Dear colleague,

The kinetic energy that ions bring to a floating substrate, per atom added to the film, is fixed by the electron temperature, the ion mass, the ion current density, the plasma time and the number of atoms deposited per cycle. I derive it by finding the speed at which the ions enter the sheath, the voltage through which they then fall, and the number of ions that arrive for each film atom.

## Conventions and premises

I use SI units, with $e>0$ the elementary charge, $m$ the electron mass and $M$ the ion mass. The electron temperature $T_e$ is in volts, so that the thermal energy is $eT_e$. The coordinate $x$ increases towards the substrate. The potential $\phi$ is zero at the sheath edge, where electrons and ions have the common density $n_s$. I write $\eta=-\phi/T_e$ for the scaled potential drop and $\eta_w$ for its value at the surface.

The result holds under these premises.

1. The plasma and the sheath are planar and unmagnetised, with no oscillating voltage across the sheath. They are steady throughout a plasma step of duration $t_p$, and no ions arrive during the rest of the cycle.
2. There is one species of singly charged positive ions, and there are no negative ions. The ions are a cold fluid with one velocity $u(x)$ at each point, and they start from rest in the interior of the plasma.
3. The electron density is $n_e=n_s e^{-\eta}$, with no correction for electrons lost to the surface. Electrons entering the sheath have a Maxwell distribution at $T_e$.
4. The sheath is thin compared with the mean free paths and with the size of the plasma. No collisions or ionisation occur in it, its edge is neutral and field-free on the scale of the sheath, and the potential falls monotonically across it.
5. The surface absorbs every electron and neutralises every ion that reaches it, and it emits no charged particles. It floats, which means that the net current density to it is zero.
6. Every cycle adds $N_{\rm dep}$ atoms per unit area, all elements counted together. The deposited energy is defined as the whole kinetic energy of the ions at impact. The energy of neutralisation and the energy brought by electrons, photons and neutral particles lie outside this definition.

## The sheath sets a lower limit on the entry speed

Let the ions cross the sheath edge with speed $u_s$. By premise 4 their flux and their total energy are conserved in the sheath:

$$n_i u=n_s u_s,\qquad \tfrac12 Mu^2=\tfrac12 Mu_s^2+eT_e\,\eta. \tag{1}$$

Define the Bohm speed $u_B$ and the ratio $\mu$ by

$$u_B=\sqrt{\frac{eT_e}{M}},\qquad \mu=\frac{u_s}{u_B}. \tag{2}$$

The energy equation gives $u=u_s\sqrt{1+2\eta/\mu^2}$, and the flux equation then gives the ion density $n_i=n_s(1+2\eta/\mu^2)^{-1/2}$.

Poisson's equation is $\varepsilon_0\,d^2\phi/dx^2=-e(n_i-n_e)$. Insert the two densities and measure distance by $\xi=x/\lambda_D$, where $\lambda_D=\sqrt{\varepsilon_0T_e/(en_s)}$ is the Debye length. The equation becomes

$$\frac{d^2\eta}{d\xi^2}=\left(1+\frac{2\eta}{\mu^2}\right)^{-1/2}-e^{-\eta}. \tag{3}$$

Multiply by $d\eta/d\xi$ and integrate from the sheath edge, where both $\eta$ and $d\eta/d\xi$ tend to zero:

$$\frac12\left(\frac{d\eta}{d\xi}\right)^2=\mu^2\left(\sqrt{1+\frac{2\eta}{\mu^2}}-1\right)+e^{-\eta}-1. \tag{4}$$

When the right side is expanded for small $\eta$, the linear terms cancel and leave

$$\frac12\left(\frac{d\eta}{d\xi}\right)^2=\frac12\left(1-\frac1{\mu^2}\right)\eta^2+O(\eta^3).$$

The left side cannot be negative, so $\mu\ge1$. This is the Bohm criterion, $u_s\ge u_B$.

The limiting value $\mu=1$ does admit a sheath. For $\eta>0$ we have $e^{2\eta}>1+2\eta$, so the right side of (3) is positive at $\mu=1$. Its integral, the right side of (4), is then positive too, and a monotonic solution extends to any surface value $\eta_w>0$.

## The plasma sets an upper limit

Outside the sheath the plasma is quasineutral, $n_i=n_e=n$. Let ions be created there at a rate $G\ge0$ per unit volume. Let them lose momentum at a rate $\nu\ge0$, which includes collisions and the drag of newly created ions, and suppose that $G$ and $\nu$ do not vanish together. Continuity and momentum balance read

$$\frac{d(nu)}{dx}=G,\qquad Mu\frac{du}{dx}=-e\frac{d\phi}{dx}-M\nu u.$$

Premise 3 gives $d\phi/dx=(T_e/n)\,dn/dx$, and continuity gives $(1/n)\,dn/dx=G/(nu)-(1/u)\,du/dx$. Substitute both into the momentum balance and multiply by $u/M$:

$$\left(u_B^2-u^2\right)\frac{du}{dx}=u_B^2\,\frac{G}{n}+\nu u^2. \tag{5}$$

The right side is positive for moving ions, so they accelerate as long as $u<u_B$. At $u=u_B$ the left side would vanish for any finite gradient. A smooth quasineutral flow that starts from rest therefore cannot pass through $u_B$, and it delivers ions to the sheath with $u_s\le u_B$.

The two limits together give $u_s=u_B$. The ion flux $\Gamma_i$ and the ion current density $J$ are then

$$\Gamma_i=n_su_B,\qquad J=e\,n_s\sqrt{\frac{eT_e}{M}}. \tag{6}$$

By (1) they have the same values at the surface as at the sheath edge, whatever the value of $\eta_w$.

## The floating potential

An electron reaches the surface if its velocity component $v$ towards it, taken at the sheath edge, exceeds $v_0=\sqrt{2eT_e\eta_w/m}$. With the Maxwell distribution of premise 3, the flux of such electrons is

$$\Gamma_e=n_s\sqrt{\frac{m}{2\pi eT_e}}\int_{v_0}^{\infty}v\,\exp\left(-\frac{mv^2}{2eT_e}\right)dv=n_s\sqrt{\frac{eT_e}{2\pi m}}\;e^{-\eta_w}. \tag{7}$$

Premise 5 requires $\Gamma_e=\Gamma_i$. When (6) and (7) are equated, $n_s$ and $T_e$ cancel and leave $e^{\eta_w}=\sqrt{M/(2\pi m)}$. The surface thus lies below the sheath edge by the voltage

$$V_s=T_e\,\eta_w=\frac{T_e}{2}\ln\frac{M}{2\pi m}. \tag{8}$$

This voltage is positive because $M>2\pi m$, in agreement with the falling potential of premise 4.

## The energy of one ion

Evaluate the energy equation (1) at the surface. The entry energy is $\tfrac12Mu_B^2=eT_e/2$, and the sheath adds $eV_s$:

$$\boxed{E=\frac{eT_e}{2}\left[1+\ln\frac{M}{2\pi m}\right]} \tag{9}$$

Every ion enters with the same speed and falls through the same voltage, so $E$ is also the mean ion energy. It does not depend on the plasma density.

## The energy per film atom

Each ion carries the charge $e$, so $Jt_p/e$ ions arrive per unit area in one cycle. They deposit the energy $Q=Jt_pE/e$ per unit area. Division by the number of atoms added on that area gives

$$\boxed{E_{\rm dep}=\frac{J\,t_p\,E}{e\,N_{\rm dep}}} \tag{10}$$

This is the energy of one ion multiplied by the number of ions per film atom, $Jt_p/(eN_{\rm dep})$. For a film with atom number density $\rho$ and growth per cycle $g$, the denominator contains $N_{\rm dep}=\rho g$.

Equation (10) keeps its meaning when the energy spreads deeper than one cycle's growth. Suppose that every cycle distributes $Q$ over the depth $z$ below the current surface with the same profile $w(z)$, where $\int_0^\infty w\,dz=1$. The layer grown in a given cycle occupies $kg<z<(k+1)g$ after $k$ further cycles. Over $K$ cycles, its own included, it receives per unit area

$$Q\sum_{k=0}^{K-1}\int_{kg}^{(k+1)g}w(z)\,dz=Q\int_0^{Kg}w(z)\,dz.$$

This tends to $Q$ as the layer is buried. Its atoms have then received $Q/N_{\rm dep}=E_{\rm dep}$ each on average, whatever the shape of the profile.

Inserting (6) and (9) into (10) expresses the result through the plasma parameters:

$$E_{\rm dep}=\frac{n_s\,t_p\,(eT_e)^{3/2}}{2N_{\rm dep}\sqrt{M}}\left[1+\ln\frac{M}{2\pi m}\right]. \tag{11}$$

At fixed $t_p$ and $N_{\rm dep}$, the energy per atom scales as $T_e^{3/2}$ if you hold $n_s$ constant, and as $T_e$ if you hold $J$ constant. If the surface reactions are saturated, so that $N_{\rm dep}$ is independent of the plasma exposure, lengthening $t_p$ or raising $n_s$ increases $E_{\rm dep}$ in proportion and leaves the energy of each impact unchanged.

## The current density to insert

The $J$ in (10) is the ion part of the current, which the electrons cancel at the floating surface. Consider a planar collector that obeys the same premises but is held at a voltage $V<V_s$ relative to the floating potential, without altering $n_s$ or $T_e$. Its scaled potential drop is $\eta_w-V/T_e$. By (6) and (7) its net current density, counted positive for arriving positive charge, is

$$j(V)=J\left(1-e^{V/T_e}\right). \tag{12}$$

The limit at large negative $V$ gives you $J$, and the slope at $V=0$, which is $-J/T_e$, then gives you $T_e$.

## Numerical illustration: O₂⁺ ions in the growth of Al₂O₃

Take a model of a remote inductively coupled oxygen plasma that satisfies premises 1 to 5 above the substrate. Its ions are O₂⁺, with a mass of 32 amu, and the plasma step lasts 3 s. I assume an electron temperature of 3 V and a sheath-edge density of 2.0 × 10⁹ cm⁻³. For the model Al₂O₃ film I assume a saturated growth per cycle of 0.1 nm and an atom density of 9.0 × 10²² cm⁻³, aluminium and oxygen together. The results below belong to this model.

| Quantity | Source | Value |
|---|---|---|
| Bohm speed $u_B$ | (2) | 3010 m/s |
| Ion current density $J$ | (6) | 0.964 A/m² |
| Mass factor $\ln[M/(2\pi m)]$ | in (8) | 9.14 |
| Sheath voltage $V_s$ | (8) | 13.7 V |
| Entry energy | $eT_e/2$ | 1.50 eV |
| Ion energy $E$ | (9) | 15.2 eV |
| Ions per area and cycle | $Jt_p/e$ | 1.80 × 10¹⁵ cm⁻² |
| Atoms per area and cycle | $\rho g$ | 9.00 × 10¹⁴ cm⁻² |

Each film atom corresponds to 2.01 ions of 15.2 eV. By (10) the deposited ion energy is **30.5 eV per film atom**. Since two of every five atoms in Al₂O₃ are aluminium, the same energy amounts to 76.2 eV per aluminium atom.

Equations (10) and (11) show how this result depends on the assumed electron temperature, and the plot follows it for $t_p$ = 3 s and $N_{\rm dep}$ = 9.00 × 10¹⁴ cm⁻², holding either $n_s$ = 2.0 × 10⁹ cm⁻³ or $J$ = 0.964 A/m² constant. At fixed $J$ only the energy of each ion grows with $T_e$, while at fixed $n_s$ the ions also arrive in greater number, so that curve is the steeper one where the two cross at $T_e$ = 3 V. Doubling $T_e$ from there raises $E_{\rm dep}$ from 30.5 eV to 61.0 eV at fixed $J$ and to 86.2 eV at fixed $n_s$.

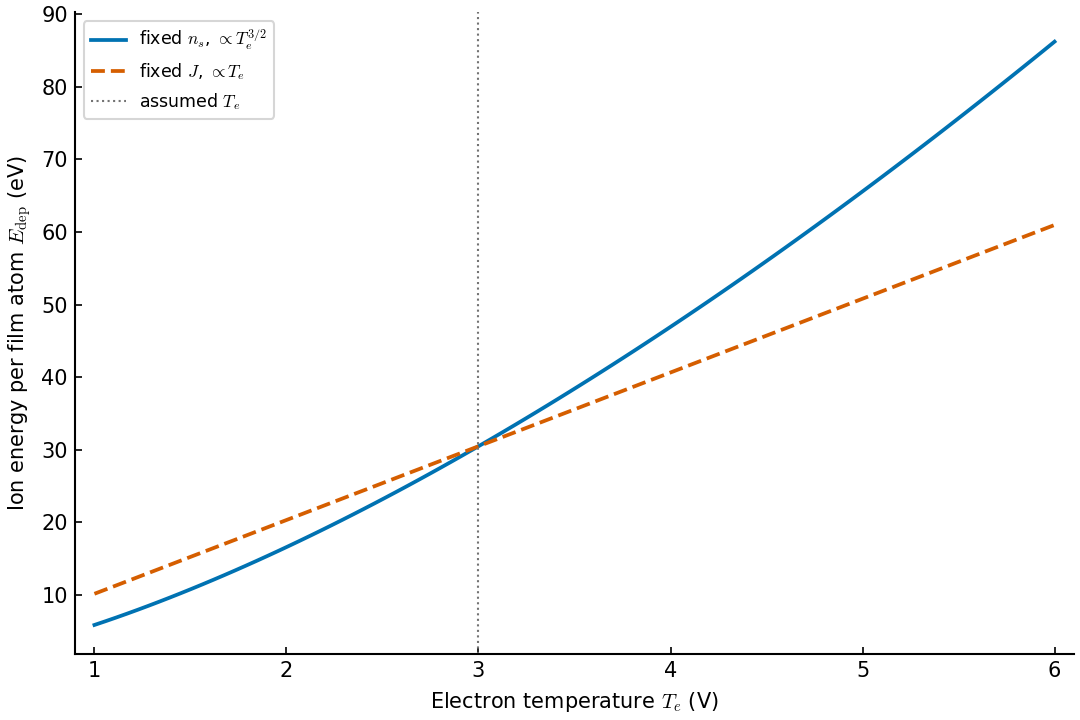

